## Decay under repeated projections: the Kofman–Kurizki formula

### Model and statement

Let two sublevels $|e\rangle$ and $|g\rangle$ of a defect spin, separated by $\hbar\omega_a$, exchange energy with a bath of spins 1/2. We take this as a model of a nitrogen-vacancy (NV) centre in diamond surrounded by other spins, with three premises: the bath spins do not interact with one another, they all start in their lower state, and the coupling has flip-flop form. With angular frequencies throughout,

$$
H=\hbar\omega_a\Pi+\sum_k\hbar\omega_k\sigma_k^+\sigma_k^-+\hbar\sum_k\left(\kappa_k\sigma^-\sigma_k^++\kappa_k^*\sigma^+\sigma_k^-\right). \tag{1}
$$

Here $\Pi=|e\rangle\langle e|$, $\sigma^-=|g\rangle\langle e|=(\sigma^+)^\dagger$, and $\sigma_k^\pm$ raise and lower bath spin $k$. The Hamiltonian conserves the number of excitations. The initial state $|e,0\rangle$ therefore mixes with the states $|g,k\rangle$, in which spin $k$ is flipped, and with no others. Write their amplitudes as $a(t)e^{-i\omega_at}$ and $b_k(t)e^{-i\omega_kt}$. With $\nu_k=\omega_k-\omega_a$, the Schrödinger equation becomes

$$
i\dot a=\sum_k\kappa_k^*e^{-i\nu_kt}b_k,\qquad i\dot b_k=\kappa_ke^{i\nu_kt}a, \tag{2}
$$

with $a(0)=1$ and $b_k(0)=0$. Define the coupling spectrum and its total weight, assumed finite, by

$$
G(\omega)=\sum_k|\kappa_k|^2\delta(\omega-\omega_k),\qquad \Omega^2=\int G(\omega)\,d\omega=\frac{1}{\tau_Z^2}. \tag{3}
$$

The energy variance in $|e,0\rangle$ is $\hbar^2\Omega^2$, and $\tau_Z$ is called the Zeno time. For a dense bath we replace $G$ by a bounded continuous function. Frequency integrals run over the whole real axis.

At the times $\tau,2\tau,\dots$ an instantaneous projective measurement distinguishes $e$ from $g$ without resolving the bath states. In the one-excitation sector the result $e$ restores $|e,0\rangle$, so the next interval repeats the first. The probability of obtaining $e$ in $N$ successive measurements is

$$
P_N=p^N=e^{-\Gamma N\tau},\qquad p=|a(\tau)|^2,\qquad \Gamma=-\frac{\ln p}{\tau}. \tag{4}
$$

Weak coupling means an expansion in a common scale factor of the $\kappa_k$, at fixed $\tau$ and fixed shape of $G$. We shall show that $\Gamma=R+O(\Omega^4)$, where

$$
\boxed{R(\tau)=2\pi\int G(\omega)F(\omega)\,d\omega,\qquad F(\omega)=\frac{\tau}{2\pi}\,\mathrm{sinc}^2\frac{(\omega-\omega_a)\tau}{2}} \tag{5}
$$

and $\mathrm{sinc}\,x=(\sin x)/x$. This is the Kofman–Kurizki overlap formula.

### First derivation: the memory equation over one interval

This route eliminates the bath and follows the survival amplitude from one measurement to the next. The second of Eqs. (2) integrates to

$$
b_k(t)=-i\kappa_k\int_0^te^{i\nu_ks}a(s)\,ds .
$$

Inserting this in the first, and writing $\nu=\omega-\omega_a$, gives

$$
\dot a(t)=-\int_0^t\Phi(t-s)\,a(s)\,ds,\qquad \Phi(t)=\int G(\omega)e^{-i\nu t}\,d\omega . \tag{6}
$$

Integrate once more and exchange the order of the two time integrals. The result is a Volterra equation,

$$
1-a(t)=\int_0^tK(t-s)\,a(s)\,ds,\qquad K(t)=\int_0^t\Phi(s)\,ds . \tag{7}
$$

Its iteration is controlled by the number

$$
\eta=\int_0^\tau|K(t)|\,dt\le\tfrac12\Omega^2\tau^2,
$$

where the inequality follows from $|\Phi|\le\Omega^2$. Unitarity gives $|a|\le1$, so Eq. (7) implies $|1-a(t)|\le\eta$ for $0\le t\le\tau$. Now put $a(s)=1+[a(s)-1]$ under the integral in Eq. (7):

$$
1-a(\tau)=J+r,\qquad J=\int_0^\tau K(t)\,dt,\qquad |r|\le\eta^2 .
$$

The identity $1-p=2\,\mathrm{Re}(1-a)-|1-a|^2$ then yields

$$
\left|1-p-2\,\mathrm{Re}\,J\right|\le3\eta^2 . \tag{8}
$$

It remains to evaluate $\mathrm{Re}\,J$. Each bath frequency contributes, with weight $G(\omega)$, the integral

$$
\int_0^\tau dt\int_0^t\cos\nu s\,ds=\frac{1-\cos\nu\tau}{\nu^2}=\frac{\tau^2}{2}\,\mathrm{sinc}^2\frac{\nu\tau}{2}.
$$

Consequently

$$
2\,\mathrm{Re}\,J=\tau^2\int G(\omega)\,\mathrm{sinc}^2\frac{\nu\tau}{2}\,d\omega=R\tau . \tag{9}
$$

Since $0\le1-p\le2\eta$, the logarithm in Eq. (4) expands as $-\ln p=1-p+O(\eta^2)$. Equations (8) and (9) give

$$
\Gamma\tau=R\tau+O(\eta^2).
$$

Because $\eta$ scales as $\Omega^2$, this proves Eq. (5). It also shows that the relative difference between $\Gamma$ and $R$ is small if

$$
\eta^2\ll R\tau . \tag{10}
$$

This condition includes $\eta\ll1$, since $R\tau\le2|J|\le2\eta$.

### Second derivation: the spectrum of a randomly kicked level

This route replaces the measurements by classical noise and counts the population that arrives in the bath during a time $T=N\tau$.

A measurement whose result is not read maps the density operator to $\Pi\rho\Pi+\bar\Pi\rho\bar\Pi$, where $\bar\Pi=1-\Pi$. Compare this with the unitary kick $U_\theta=e^{-i\theta}\Pi+\bar\Pi$. In $U_\theta\rho U_\theta^\dagger$ the cross terms carry the factors $e^{\mp i\theta}$, so

$$
\int_0^{2\pi}\frac{d\theta}{2\pi}\,U_\theta\rho U_\theta^\dagger=\Pi\rho\Pi+\bar\Pi\rho\bar\Pi . \tag{11}
$$

A sequence of unread measurements thus produces the same density operator as a sequence of kicks with independent, uniformly distributed angles $\theta_n$, averaged over the angles. We denote this average by $\langle\cdots\rangle$.

For given angles the evolution is unitary, and the kicks multiply the amplitude of $|e,0\rangle$ by the accumulated phase factor

$$
\varepsilon(t)=\exp\Big(-i\sum_{0<n\tau<t}\theta_n\Big).
$$

Set $a=\varepsilon\tilde a$, so that $\tilde a$ is continuous at the kicks. By Eqs. (2), $b_k=O(\Omega)$ and $\tilde a=1+O(\Omega^2)$ at fixed $T$. To first order,

$$
b_k(T)=-i\kappa_k\int_0^T\varepsilon(t)\,e^{i\nu_kt}\,dt .
$$

Each bath spin is driven by the random signal $\varepsilon(t)$. The mean transferred population $W=\sum_k\langle|b_k(T)|^2\rangle$ is, to second order,

$$
W=\int d\omega\,G(\omega)\int_0^T\!dt\int_0^T\!dt'\,e^{i\nu(t-t')}\langle\varepsilon(t)\varepsilon^*(t')\rangle . \tag{12}
$$

Change variables to $t'$ and $s=t-t'$, and define the time-averaged correlation function and its power spectrum,

$$
C(s)=\frac1T\int\langle\varepsilon(t'+s)\varepsilon^*(t')\rangle\,dt',\qquad S(\nu)=\frac1{2\pi}\int_{-\infty}^{\infty}C(s)e^{i\nu s}\,ds .
$$

In $C$, the variable $t'$ runs over the values for which both times lie in $[0,T]$. Equation (12) becomes an overlap of two spectra:

$$
\frac WT=2\pi\int G(\omega)\,S(\omega-\omega_a)\,d\omega . \tag{13}
$$

The correlation function follows by counting. If both times lie in the same interval, $\varepsilon(t)\varepsilon^*(t')=1$. If a kick separates them, the product contains an independent factor $e^{\mp i\theta_n}$ and averages to zero. For $|s|<\tau$, each of the $N$ intervals offers a range of $t'$ of length $\tau-|s|$ in which no kick separates the two times. Hence $C(s)=1-|s|/\tau$ for $|s|<\tau$, and $C(s)=0$ otherwise. An integration by parts gives

$$
S(\nu)=\frac1\pi\int_0^\tau\Big(1-\frac s\tau\Big)\cos\nu s\,ds=\frac{1-\cos\nu\tau}{\pi\nu^2\tau}=F(\omega). \tag{14}
$$

Thus $W=RT+O(\Omega^4)$. The function $F$ is the line shape of the measured level. Its area is $C(0)=1$, and its first zeros lie at $\omega_a\pm2\pi/\tau$.

To connect $W$ with $\Gamma$, note that the unread evolution is the sum over all measurement records. The probability $1-W$ of ending in $e$ consists of $P_N$ and of the records that contain a result $g$ but end in $e$. Such a record requires at least two transitions, each with an amplitude of order $\Omega$, so its probability is $O(\Omega^4)$. Therefore $e^{-\Gamma T}=1-RT+O(\Omega^4)$, which again gives $\Gamma=R+O(\Omega^4)$.

### Zeno, golden-rule and anti-Zeno regimes

Since $\mathrm{sinc}^2x\le1$, Eq. (5) gives $R\le\Omega^2\tau$. By dominated convergence the ratio of the two sides tends to one as $\tau\to0$:

$$
R\simeq\frac{\tau}{\tau_Z^2}. \tag{15}
$$

This form applies when $1/\tau$ is much larger than both the width of $G$ and its detuning from $\omega_a$, for then $F$ is flat across the bath spectrum.

For long intervals substitute $x=\nu\tau/2$ and use $\int\mathrm{sinc}^2x\,dx=\pi$. For bounded continuous $G$,

$$
R=2\int G\Big(\omega_a+\frac{2x}{\tau}\Big)\,\mathrm{sinc}^2x\,dx\;\longrightarrow\;2\pi G(\omega_a)\equiv R_{\rm GR}, \tag{16}
$$

which is the golden-rule rate. This is a limit of $R$; it carries over to $\Gamma$ for intervals that still satisfy Eq. (10).

Because $F$ has unit area,

$$
R-R_{\rm GR}=2\pi\int\left[G(\omega)-G(\omega_a)\right]F(\omega)\,d\omega .
$$

The measurements slow the decay (Zeno effect) when the $F$-weighted mean of $G$ is below $G(\omega_a)$. They accelerate it (anti-Zeno effect) when that mean is above $G(\omega_a)$.

### A narrow spin bath

Assume a Lorentzian bath line of half-width $\gamma$, centred at $\omega_a+\Delta$:

$$
G(\omega)=\frac{\Omega^2}{\pi}\frac{\gamma}{(\nu-\Delta)^2+\gamma^2}.
$$

Then $\Phi(t)=\Omega^2e^{-zt}$ for $t\ge0$, with $z=\gamma+i\Delta$, and $K(t)=\Omega^2(1-e^{-zt})/z$. Equations (9) and (16) give

$$
R=2\Omega^2\,\mathrm{Re}\left[\frac1z-\frac{1-e^{-z\tau}}{z^2\tau}\right],\qquad R_{\rm GR}=\frac{2\Omega^2\gamma}{\gamma^2+\Delta^2}. \tag{17}
$$

On resonance $R/R_{\rm GR}=1-(1-e^{-\gamma\tau})/(\gamma\tau)$, which is below one for every $\tau$. For general detuning, once the exponential has died away,

$$
R-R_{\rm GR}\simeq\frac{2\Omega^2}{\tau}\,\frac{\Delta^2-\gamma^2}{(\Delta^2+\gamma^2)^2}.
$$

Hence $|\Delta|>\gamma$ is sufficient for $R$ to exceed $R_{\rm GR}$ over a range of intervals.

Equation (17) implies $|R/R_{\rm GR}-1|\le2/(\gamma\tau)$, and the form of $K$ implies $\eta\le2\Omega^2\tau/|z|$. With Eq. (10), these bounds establish $\Gamma\simeq R_{\rm GR}$ in the window $1/\gamma\ll\tau\ll\gamma/\Omega^2$, which exists when $\Omega\ll\gamma$.

Take the assumed model parameters $\gamma/2\pi=$ 100 kHz and $\Omega/2\pi=$ 2 kHz, with either $\Delta=0$ or an assumed detuning $\Delta/2\pi=$ 500 kHz. The results are those of the model and are not properties of diamond. The Zeno time is 0.0796 ms. The golden-rule rate is 503 s$^{-1}$ on resonance and 19.3 s$^{-1}$ with detuning. Equation (17) gives the following ratios.

| $\tau$ (ns) | $\gamma\tau$ | $R/R_{\rm GR}$, resonant | $R/R_{\rm GR}$, detuned |
|---|---|---|---|
| 20 | 0.0126 | 0.00626 | 0.163 |
| 100 | 0.0628 | 0.0308 | 0.794 |
| 750 | 0.471 | 0.203 | 3.46 |
| 3000 | 1.88 | 0.550 | 1.56 |
| 30000 | 18.8 | 0.947 | 1.05 |

The detuned spin passes from the Zeno to the anti-Zeno regime at $\tau=$ 127 ns. Its rate reaches a maximum of 3.47 times $R_{\rm GR}$ at $\tau=$ 775 ns, where the central lobe of $F$ covers the bath line: $2\pi/\tau>\Delta+\gamma$.

The plot below shows $R/R_{\rm GR}$ from Eq. (17) against $\tau$ for $\gamma/2\pi=$ 100 kHz, with $\Delta=0$ and with $\Delta/2\pi=$ 500 kHz, each rate being divided by its own golden-rule value. Frequent measurements suppress the decay in both cases. The resonant curve then rises towards one from below, whereas the detuned curve crosses one, passes through the anti-Zeno maximum and approaches the golden-rule value from above.

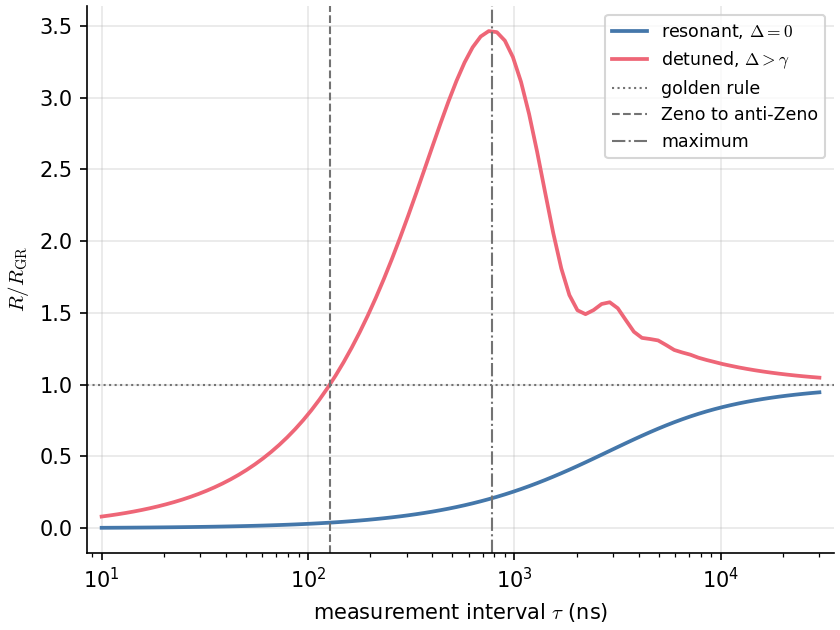

For this bath $\Gamma$ can also be found without expanding in the coupling. Differentiating Eq. (6) gives $\ddot a+z\dot a+\Omega^2a=0$, with $a(0)=1$ and $\dot a(0)=0$. The solution is

$$
a(t)=\frac{\lambda_+e^{\lambda_-t}-\lambda_-e^{\lambda_+t}}{\lambda_+-\lambda_-},\qquad \lambda_\pm=\frac{-z\pm\sqrt{z^2-4\Omega^2}}{2}.
$$

The rate $\Gamma$ obtained from this amplitude and Eq. (4) agrees with $R$ to within one part in a thousand for every entry in the table.

### What each route assumes

**Both routes** use the Hamiltonian (1), the fully polarised initial bath, a finite $\Omega^2$, and instantaneous operations that do not resolve the bath states. Both stop at second order in the coupling. Neither requires the bath memory to be shorter than $\tau$, and both hold for a discrete bath. The continuum enters with the golden-rule limit (16).

**The first route** follows the record in which every result is $e$. It relies on that result restoring the whole initial state, bath included, so that the probabilities multiply as in Eq. (4). Its smallness condition (10) concerns a single interval and is backed by the remainder bound (8). The relative error in the exponent of $P_N$ is therefore independent of $N$, and the result extends to times at which $P_N$ is small.

**The second route** treats the measurements as unread and uses independent, uniformly distributed phases to represent them. It does not reset the bath, and the excitation may return to the defect. Its expansion sets $\tilde a\simeq1$ throughout the time $T$, which requires $RT\ll1$. It therefore yields the initial rate of population transfer, which equals $\Gamma$ at second order because the returning records are of fourth order. Equation (13) uses no state reduction, and the kicks enter it through $C(s)$ alone. Random phase kicks actually applied to the spin, with no measurement made, thus give the same Zeno and anti-Zeno rates at this order.